Current conservation at a biased contact: dropping the self-consistency of the pair potential

1. The divergence of the current

Electrons have mass m and charge −e, with e > 0, and there is no vector potential. In a static pair potential Δ(r) the Bogoliubov–de Gennes equations for the amplitudes u(r) and v(r) are

H₀u + Δv = Eu,
−H₀v + Δ*u = Ev.    (1)

Here H₀ = −ħ²∇²/2m + U(r) − μ, the potential U is real, and μ is the electrochemical potential of the superconductor. Each eigenstate with E > 0 has a fixed occupation f, the same for both spins and not required to be thermal. The particle current density J and the pair amplitude F are

J = 2 Σ [f J_u − (1 − f) J_v],    (2)
F = Σ u v* (1 − 2f),    (3)

with J_u = (ħ/m) Im(u*∇u) and J_v = (ħ/m) Im(v*∇v). Both sums run over the same states, from E = 0 up to a cutoff, and we take J and Im(Δ*F) in the limit of a cutoff far above the gap. The electric current density is j = −eJ. The state is stationary, so conservation of charge means div j = 0.

Predict: which terms of (1) can give J_u and J_v a divergence?

The divergence of J_u is (ħ/m) Im(u*∇²u). When ∇²u is taken from (1), the terms with U, μ and E are real multiples of |u|² and drop out. The term with Δ remains, and the same holds for v:

div J_u = div J_v = −(2/ħ) Im(Δ* u v*).

In (2) this common value is multiplied by 2[f − (1 − f)] = −2(1 − 2f). Summing over the states gives

div J = (4/ħ) Im(Δ*F),   div j = −(4e/ħ) Im(Δ*F).    (4)

2. Where the assumption enters

Equation (4) holds for any Δ, since no relation between Δ and F has been used. The assumption to be examined is self-consistency,

Δ = gF,    (5)

with a real, local coupling g ≥ 0. It enters in one place, the last step: it makes Δ*F = g|F|² real, so that the right side of (4) vanishes.

Predict: does conservation need the whole of (5), modulus and phase?

Write Δ = |Δ| exp(iθ) and F = |F| exp(iφ). Then

div j = −(4e/ħ) |Δ| |F| sin(φ − θ).

Wherever neither Δ nor F vanishes, charge is conserved if and only if the two phases agree up to a multiple of π. Self-consistency is therefore sufficient, and the part of it that conservation requires concerns the phase. If (5) is dropped in a region with g > 0, equation (4) can be written

div J = (4/ħg) Im[Δ*(gF − Δ)].    (6)

The source is set by the component of the residual gF − Δ at right angles to Δ in the complex plane.

3. The step model under bias

We now prescribe Δ and do not impose (5). The model stands for a Nb–Cu contact, with a normal side x < 0 in the place of Cu and a superconducting side x > 0 in the place of Nb. Its premises are these.

• There is one transverse channel, so J is a number of particles per unit time and F is an amplitude per unit length.
• Both sides have U = 0 and the same Fermi velocity v_F = ħk_F/m, with no barrier and no impurities.
• For x < 0, g = 0 and Δ = 0. For x > 0, g is a positive constant and Δ is a real constant Δ₀ ≪ μ.
• The temperature is zero. The normal reservoir is held at the potential −V relative to the superconductor, so its electrochemical potential is μ + eV, with 0 < eV < Δ₀.
• States with E > 0 that are incident from the superconductor are empty.

We work in the Andreev approximation: put (u, v) = exp(iσk_F x)(a, b), with σ = ±1, and keep the leading order in the slow variation of the envelopes a and b. Equations (1) become

−iσħv_F a′ + Δb = Ea,
iσħv_F b′ + Δ*a = Eb,    (7)

where a prime denotes d/dx. To the same order J_u = σv_F|a|², J_v = σv_F|b|² and uv* = ab*.

Predict: does the prescribed step violate conservation at V = 0?

It does not. With real Δ the equations (1) are real, their eigenfunctions can be chosen real, and at V = 0 every f is zero. Hence J = 0 and Im F = 0, whatever the size of Re F. Any source must come from the occupations that the bias changes.

The bias fills the states of electrons incident from the left, with σ = +1 and 0 < E < eV. Incident holes stay absent, because a hole of energy E > 0 is a missing electron at μ − E, and the reservoir has those levels filled.

For an energy inside the gap define

E = Δ₀ cos β,   0 < β < π,
κ = Δ₀ sin β/(ħv_F) = √(Δ₀² − E²)/(ħv_F).

The bounded solution of (7) that is continuous at x = 0 and has unit incident amplitude is

x < 0:   a = exp(iEx/ħv_F),   b = exp(−iβ) exp(−iEx/ħv_F),
x > 0:   a = exp(−κx),   b = exp(−iβ) exp(−κx).    (8)

On the normal side |b| = 1, so a hole is reflected with unit probability. With this normalisation the sum over incident states becomes ∫dE/(2πħv_F).

Predict: do the incident electron and the reflected hole cancel in the current, or add?

They add. By (2) and (3), raising f from 0 to 1 adds 2(J_u + J_v) to J and −2uv* to F, and for σ = +1 both J_u and J_v are positive. On the normal side each equals v_F, so the current there is

J_N = (2/πħ) eV.    (9)

The electric current has the magnitude I = eJ_N = 2e²V/(πħ). For x > 0 the same rules give

J(x) = (2/πħ) ∫₀^(eV) exp(−2κx) dE,    (10)

Im F(x) = −(1/πħv_F) ∫₀^(eV) sin β exp(−2κx) dE.    (11)

4. The first correction to div J = 0

Predict: the current (10) decays with depth. Does (11) account for the whole of that decay?

Differentiate (10), and separately multiply (11) by 4Δ₀/ħ. Since Δ₀ sin β = ħv_F κ, both operations give

dJ/dx = −(4/πħ) ∫₀^(eV) κ exp(−2κx) dE,    (12)

in agreement with (4). The bias has given F an imaginary part while Δ has been held real, and this mismatch is a sink of particles.

To find the leading term in V, define the length ξ = ħv_F/Δ₀ and expand κ = (1/ξ)(1 − E²/2Δ₀² + …). At fixed x, equation (10) becomes

J(x) = J_N exp(−2x/ξ) [1 + (x/3ξ)(eV/Δ₀)² + …].    (13)

The first correction to the conservation law is therefore linear in the bias:

dJ/dx = −(2J_N/ξ) exp(−2x/ξ) = −[4eVΔ₀/(πħ²v_F)] exp(−2x/ξ).    (14)

To relate it to (6), introduce the dimensionless coupling λ = g/(πħv_F) and the relative imaginary part of the residual, η = Im(gF − Δ₀)/Δ₀. From (11), to first order in V,

η(x) = −λ (eV/Δ₀) exp(−2x/ξ).    (15)

Predict: η shrinks with the bias and with the coupling. Does the fraction of the current that is lost shrink too?

It does not. For every energy inside the gap the integral of 2κ exp(−2κx) over x > 0 equals 1, so (12) gives

∫₀^∞ (dJ/dx) dx = −(2/πħ) eV = −J_N.    (16)

The whole current disappears, at every bias with 0 < eV < Δ₀. The factor λ in (15) is cancelled by the 1/g in (6), and the factor V is shared by the source and by J_N. A small |η| thus does not imply a small relative error in the current.

5. The size of the correction

Take the assumed values Δ₀ = 1.5 meV, v_F = 10⁶ m/s and λ = 0.25, and assume that m is the free-electron mass. The results belong to this model and are not properties of Nb or Cu. With μ = mv_F²/2 the ratio Δ₀/μ is 5.28 × 10⁻⁴, which meets the premise Δ₀ ≪ μ. Let the bias be V = 0.15 mV, so that eV/Δ₀ = 0.10.

Then ξ = 439 nm, and the current entering from the normal side has the magnitude I = 23.2 nA. By (14) it is lost at the interface at the rate 2I/ξ = 0.106 nA per nm, and it decays over the length ξ/2 = 219 nm.

Predict: what fraction of the current is left at x = ξ, and how large is η there?

In the table, J/J_N comes from the integral (10) and η from the integral (11). The third column is the first-order form of J/J_N.

x | J/J_N | exp(−2x/ξ) | η in percent
0 | 1 | 1 | −2.50
ξ/2 | 0.3685 | 0.3679 | −0.920
ξ | 0.1358 | 0.1353 | −0.339
2ξ | 0.01844 | 0.01832 | −0.0460

At x = ξ the integral exceeds its first-order form by 0.33 percent, and the second term in the bracket of (13) gives 0.33 percent. The magnitude of η is greatest at the interface, where it is 2.50 percent. Yet by the depth 2ξ the fraction of the current that has been lost is 98.2 percent.

6. Restoring the phase

By section 2, the source vanishes wherever the phases of Δ and F agree up to a multiple of π. Keep the modulus as a step and try, for x > 0,

Δ(x) = Δ₀ exp(2iQx),

with a constant Q. Define the energy D = ħv_F Q and take 0 ≤ D < Δ₀.

Predict: what does this phase ramp do to the energies in (7)?

Substitute a = exp(iQx) A and b = exp(−iQx) B on both sides of the interface. The new envelopes A and B obey (7) with the real step Δ₀ and with E replaced by E − σD. In addition Δ*ab* = Δ₀AB*, so the source is that of the real step at shifted energies.

To follow the occupations, note that the map (u, v, E, f) → (−v*, u*, −E, 1 − f) takes solutions of (1) into solutions and leaves each term of (3) unchanged. It turns σ = −1 into σ = +1, so F can be summed over σ = +1 alone, with E of either sign. In this description the states incident from the left are filled for E < eV, and those incident from the right are filled for E < 0.

With the ramp, the gap spans D − Δ₀ < E < D + Δ₀ and contains both E = 0 and E = eV. No state is incident from the right inside the gap. All states are therefore filled below E = eV and empty above it, which in the shifted energy means filled up to eV − D. The shift of the cutoff has no effect in the limit taken, because the two equations (7) decouple for |E| ≫ Δ₀ and uv* tends to zero there.

Predict: which value of D removes the source?

The source is (12) with eV replaced by eV − D, where the integration variable, on which κ depends as before, is now the shifted energy:

dJ/dx = −(4/πħ) ∫₀^(eV − D) κ exp(−2κx) dE.    (17)

The integrand is positive, so the source vanishes if and only if D = eV, and it then vanishes at all x at once. The required phase gradient is

dθ/dx = 2Q = (2/ħv_F) eV.    (18)

On the normal side the current is still J_N. Right-moving electron states are filled up to μ + eV, and the outgoing holes, present for all E < eV, leave the left-moving states filled up to μ − eV. The window between these two levels carries eV/(πħ) for each spin, and hence J_N for the two spins together. Integrating (17) from the interface then gives

J(x) = (2/πħ) [D + ∫₀^(eV − D) exp(−2κx) dE].    (19)

Predict: what carries the term 2D/(πħ), which survives far from the interface?

The channel has the electron density n = 2k_F/π, and the ramp corresponds to the condensate velocity v_s = ħQ/m. Their product is nv_s = 2v_F Q/π = 2D/(πħ), so this term is the supercurrent. The real step has D = 0 and hence no supercurrent to take over the incoming flow. With D = eV, equation (19) gives J(x) = J_N at every depth.

The depth x, in units of ξ, runs along the horizontal axis of the figure, which shows J/J_N from (19) at the fixed bias eV/Δ₀ = 0.10 for four equally spaced values of D from zero to eV. Every curve starts from J_N at the interface and levels off at the supercurrent, which is the fraction D/(eV) of J_N. The real step loses the whole current, a ramp with D < eV loses part of it over nearly the same length, and only D = eV keeps the current constant.

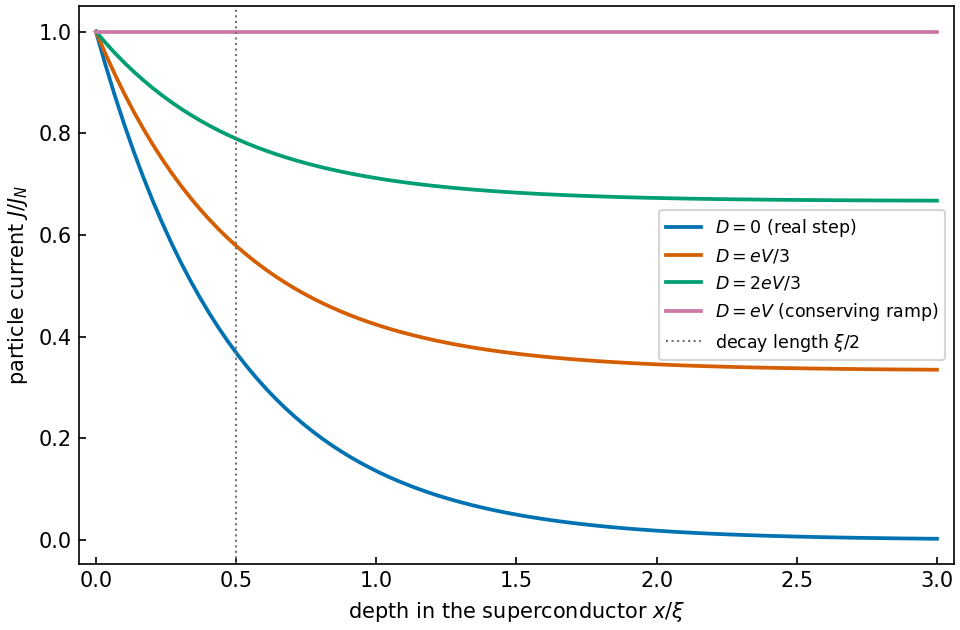

For the model values the gradient (18) is 4.56 × 10⁻⁴ rad/nm and v_s = 26.4 m/s. Across the decay length ξ/2 the phase advances by Qξ = eV/Δ₀ = 0.10 rad. Under the premises of section 3, the real step and the conserving ramp give the same normal-side conductance, I/V = 2e²/(πħ). Deep in the superconductor they differ by the entire current of 23.2 nA.